# How absorption limits a Bragg mirror: p-doped GaAs/AlGaAs at 1.3 µm

## Conventions and model

I want the reflectivity that a quarter-wave stack reaches when more pairs no longer help, and I want to know which parameter sets it.

Fields vary as $e^{-i\omega t}$, so an absorbing layer has $\tilde n=n+i\kappa$ with $\kappa>0$. Incidence is normal and the layers are nonmagnetic. The incidence medium $n_0$ and the exit medium $n_s$ are transparent. Each layer has thickness $\lambda/(4n)$, with $\lambda$ the vacuum wavelength, and $n_H>n_L$. I scale the magnetic field so that a forward plane wave has $H=\tilde nE$. "H outer" and "L outer" name the layer that touches $n_0$.

The numbers belong to a model mirror:

- assumed indices $n_H=$ 3.4 (GaAs layers) and $n_L=$ 3.0 (AlGaAs layers);
- assumed hole densities 2 × 10¹⁸ cm⁻³ in H and 10¹⁸ cm⁻³ in L;
- an assumed free-carrier cross-section $\sigma=$ 10⁻¹⁷ cm² in both, so $\alpha=\sigma p$.

The photon energy is 0.954 eV, below the compiled GaAs gap of 1.42 eV (300 K, Wing 2021). The model assigns all loss to free carriers. With $\kappa=\alpha\lambda/(4\pi)$ I get $\kappa_H=$ 2.07 × 10⁻⁴ and $\kappa_L=$ 1.03 × 10⁻⁴.

## Dimensional analysis

The quarter-wave condition removes $\lambda$ and the thicknesses: the complex phase of a layer is

$$\delta=\frac{2\pi\tilde n}{\lambda}\frac{\lambda}{4n}=\frac{\pi}{2}+is,\qquad s=\frac{\pi\kappa}{2n}.$$

Multiplying every $n$ and $\kappa$, including $n_0$ and $n_s$, by one factor changes neither the phases nor the interface reflections. So $R$ depends on $N$ and on ratios of indices. A loss law linear in $\kappa$ must therefore have degree zero in all indices together, as $n_0\kappa/n^2$ or $\kappa/n_0$ does.

## The saturated stack

Let $Z=E/H$ and $t=\tanh s$. Since $\cos\delta=-i\sinh s$ and $\sin\delta=\cosh s$, the layer matrix gives

$$Z_{\rm front}=\frac{tZ_{\rm back}+1/\tilde n}{\tilde nZ_{\rm back}+t}.$$

An infinite stack looks the same after one pair is removed. Let $Z$ be its impedance with H outer and $Y=H/E$ its admittance with L outer. Both are small for small $\kappa$. Through second order in $\kappa$ the layer map reads

$$Z=\frac{t_H}{\tilde n_H}+\frac{Y}{\tilde n_H^2},\qquad Y=\tilde n_Lt_L+\tilde n_L^2Z,$$

with the solution

$$Z=\frac{\tilde n_Ht_H+\tilde n_Lt_L}{\tilde n_H^2-\tilde n_L^2},\qquad Y=\frac{\tilde n_L^2\tilde n_Ht_H+\tilde n_H^2\tilde n_Lt_L}{\tilde n_H^2-\tilde n_L^2}.$$

Near this solution one more pair multiplies a deviation by $q=(n_L/n_H)^2<1$ to leading order, so adding pairs leads to it. To first order $nt=\pi\kappa/2$, hence

$$Z_1=\frac{\pi}{2}\frac{\kappa_H+\kappa_L}{n_H^2-n_L^2},\qquad Y_1=\frac{\pi}{2}\frac{n_L^2\kappa_H+n_H^2\kappa_L}{n_H^2-n_L^2}.$$

I define the load $u=n_0Z$ for H outer and $u=Y/n_0$ for L outer. In both cases $|r|=|1-u|/|1+u|$, so

$$1-R=\frac{4\,\mathrm{Re}\,u}{|1+u|^2}.$$

The leading term is $A=4u_1$, with $u_1$ the first-order load:

$$\boxed{A_H=\frac{2\pi n_0(\kappa_H+\kappa_L)}{n_H^2-n_L^2},\qquad A_L=\frac{2\pi(n_L^2\kappa_H+n_H^2\kappa_L)}{n_0(n_H^2-n_L^2)}.}$$

The first is the Koppelmann limit for H outer; the second is its L-outer partner.

## Loss: small and large $\kappa$

**Small $\kappa$.** I need the second-order part of $u$. The tangent $t$ has no quadratic term, and each $\tilde n$ brings its first power of $\kappa$ with a factor $i$. The second-order part of $u$ is therefore imaginary and drops out of $\mathrm{Re}\,u$. What remains comes from the denominator:

$$1-R=A-\tfrac12A^2+O(\kappa^3).$$

The linear law overestimates the loss by the relative amount $A/2$ at leading order.

**Large $\kappa$.** Let $\kappa\gg n$ in both layers. For an outer layer $\tilde n$ backed by a layer $\tilde n'$, the map gives

$$Z_{\rm front}-\frac1{\tilde n}\simeq\frac{2e^{-\pi\kappa/n}}{\tilde n}\,\frac{\tilde n'-\tilde n}{\tilde n'+\tilde n}.$$

The outer layer hides the rest, and its bare surface gives

$$1-R\to\frac{4n_0n}{(n_0+n)^2+\kappa^2}.$$

This falls as $\kappa^{-2}$. Since $1-R$ also vanishes for $\kappa\to0$, it has a maximum in between. The outer layer turns opaque around $s=1$, that is $\kappa=2n/\pi$.

**Doping and wavelength.** In terms of absorption coefficients,

$$A_H=\frac{n_0\lambda(\alpha_H+\alpha_L)}{2(n_H^2-n_L^2)}.$$

At fixed indices and cross-section, $A$ is proportional to a common doping factor. If $\sigma\propto\lambda^m$, a mirror retuned to each wavelength has $A\propto\lambda^{1+m}$.

## Contrast: large and small

**Large contrast, $q\to0$.** Expanding in $q$,

$$A_H=\frac{2\pi n_0(\kappa_H+\kappa_L)}{n_H^2}(1+q+\dots),\qquad A_L=\frac{2\pi}{n_0}\left[\kappa_L+q(\kappa_H+\kappa_L)+\dots\right].$$

With L outer, a floor $2\pi\kappa_L/n_0$ survives any increase of $n_H$. The full bracket is $\kappa_L+(\kappa_H+\kappa_L)q/(1-q)$. Its two parts are equal at

$$q_\times=\frac{\kappa_L}{\kappa_H+2\kappa_L}.$$

The model has $q=$ 0.779 and $q_\times=$ 0.250. It lies on the low-contrast side, where the second part is the larger one.

**Small contrast.** With $\Delta=n_H-n_L$ and $\bar n=(n_H+n_L)/2$, the identity $n_H^2-n_L^2=2\bar n\Delta$ gives

$$A_H=\frac{\pi n_0(\kappa_H+\kappa_L)}{\bar n\Delta}.$$

This diverges for $\Delta\to0$, so the load stops being small. To resolve the crossover I take $\kappa_H=\kappa_L=\kappa$ and $n_0=\bar n$, with $\Delta$ and $\kappa$ both small against $\bar n$ but in any ratio. For $\zeta=\bar nZ$ of order one, the two-layer map to first order in $\Delta$ and $\kappa$ has the fixed point

$$\frac1\zeta-\zeta=2x,\qquad x=\frac{\Delta}{\pi\kappa}.$$

The root with positive real part is $\zeta=\sqrt{1+x^2}-x$, and then

$$1-R=\frac{2}{1+\sqrt{1+x^2}}.$$

The two regimes are

$$1-R=\frac2x-\frac2{x^2}+\dots\ (x\gg1),\qquad R=\frac{x^2}{4}+\dots\ (x\ll1).$$

The first agrees with $A-A^2/2$ for $A=2/x$. The crossover is at $\Delta_\times=\pi\kappa$, where $R=3-2\sqrt2$. With both $\kappa$ set to the model's mean, $\Delta_\times=$ 4.87 × 10⁻⁴, against a contrast of 0.400.

## Incidence medium: which layer goes outside?

$A_H$ grows as $n_0$ and $A_L$ falls as $1/n_0$. They are equal at

$$n_{0\times}^2=\frac{n_L^2\kappa_H+n_H^2\kappa_L}{\kappa_H+\kappa_L},$$

a weighted mean of $n_L^2$ and $n_H^2$. Below $n_{0\times}$ the H-outer stack has the smaller limit; above it, the L-outer stack does. The model has $n_{0\times}=$ 3.14. Seen from air I choose H outer, and seen from a GaAs cavity with $n_0=n_H$ I choose L outer.

For $n_0=n_H$ the difference is

$$A_H-A_L=\frac{2\pi\kappa_H}{n_H}=2\alpha_H\frac{\lambda}{4n_H}.$$

That is the double-pass absorption of one H layer. An outer H layer has the real index of the cavity, so to leading order it adds path and loss without adding an index step.

For extreme $n_0$ I keep the first-order load and use $4u_1/(1+u_1)^2$. It tends to $4u_1(1-2u_1)$ for small load and to $4/u_1$ for large load. The crossover $u_1=1$ lies at $n_0=1/Z_1$ for H outer and at $n_0=Y_1$ for L outer.

The distribution of loss matters too. With H outer, $\kappa_H$ and $\kappa_L$ have equal weight. With L outer, $\kappa_L$ weighs more by $(n_H/n_L)^2=$ 1.28. At a fixed sum $\kappa_H+\kappa_L$, moving loss from L to H then lowers the limit.

## Number of pairs

Without loss, each pair multiplies the load by $q$. The exit medium supplies $u_s=n_0/n_s$ for H outer and $u_s=n_s/n_0$ for L outer. With weak loss each pair also adds a constant term, whose sum tends to $u_1$. Terms of order $\kappa u^2$ arise near the exit side and reach the front reduced to $O(\kappa q^N)$. Thus, to first order in $\kappa$,

$$\mathrm{Re}\,u_N=u_1+q^Nu_s+O(\kappa q^N).$$

- **Few pairs**, $q^Nu_s\gg u_1$: the loss of reflection is mostly transmission, $1-R\simeq4q^Nu_s/(1+q^Nu_s)^2$. For $N=0$ this is the Fresnel result.
- **Many pairs**, $q^Nu_s\ll u_1$: $1-R\simeq A\,(1+q^Nu_s/u_1)$.

For $u_s>u_1$ the two contributions are equal at

$$N_\times=\frac{\ln(u_s/u_1)}{2\ln(n_H/n_L)},$$

where $1-R\simeq2A$. Doubling both $\kappa$ lowers $N_\times$ by $\ln2/\ln(1/q)$, which is 2.77 pairs in the model.

## Numbers for the model mirror

| Incidence side | Outer layer | Limit $A$ (%) |
|---|---|---|
| GaAs cavity | L | 0.221 |
| GaAs cavity | H | 0.259 |
| air | H | 0.0762 |

I checked these against a direct product of complex layer matrices. For the cavity side with L outer and 256 pairs, the product gives $1-R=$ 0.22051 %, and $A-A^2/2$ gives 0.22051 %.

Next I let the L-outer mirror end in air, so $u_s=1/n_H$. The crossover is $N_\times=$ 25.1. Bringing the transmission term down to one tenth of the absorption term takes 9.20 further pairs. The estimate below is $4w/(1+w)^2$ with $w=u_1+q^Nu_s$.

| $N$ | $1-R$, matrix product (%) | $1-R$, estimate (%) |
|---|---|---|
| 16 | 2.33 | 2.34 |
| 32 | 0.259 | 0.259 |
| 64 | 0.221 | 0.221 |

The columns agree within half a percent of their values.

With absorption, $1-R$ levels off near $A$, whereas without it every further pair keeps lowering $1-R$. Both curves are for the L-outer mirror between a GaAs cavity and air at 1.3 µm, the absorbing one with hole densities of 2 × 10¹⁸ cm⁻³ in H and 10¹⁸ cm⁻³ in L. They run together for few pairs and separate around $N_\times$, and the matrix products from the table lie on the curve with absorption.

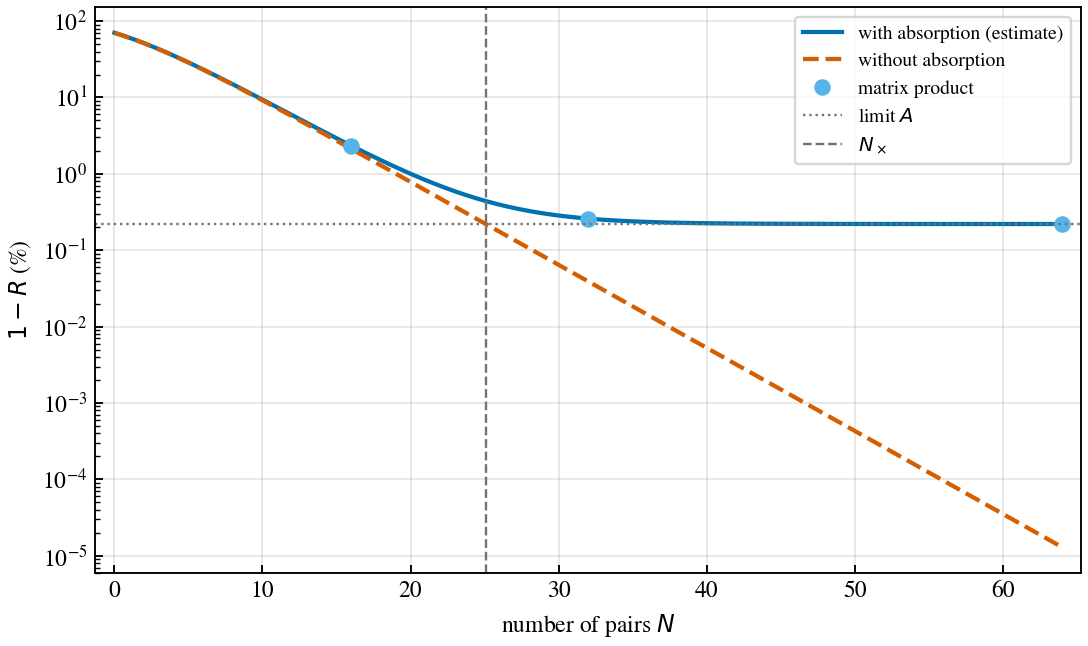

Last, the range of the linear law in doping. Its leading relative correction $A/2$ reaches 1 % when both hole densities are multiplied by 9.06, with indices and cross-section held fixed. The H layers would then hold 1.81 × 10¹⁹ holes per cm³.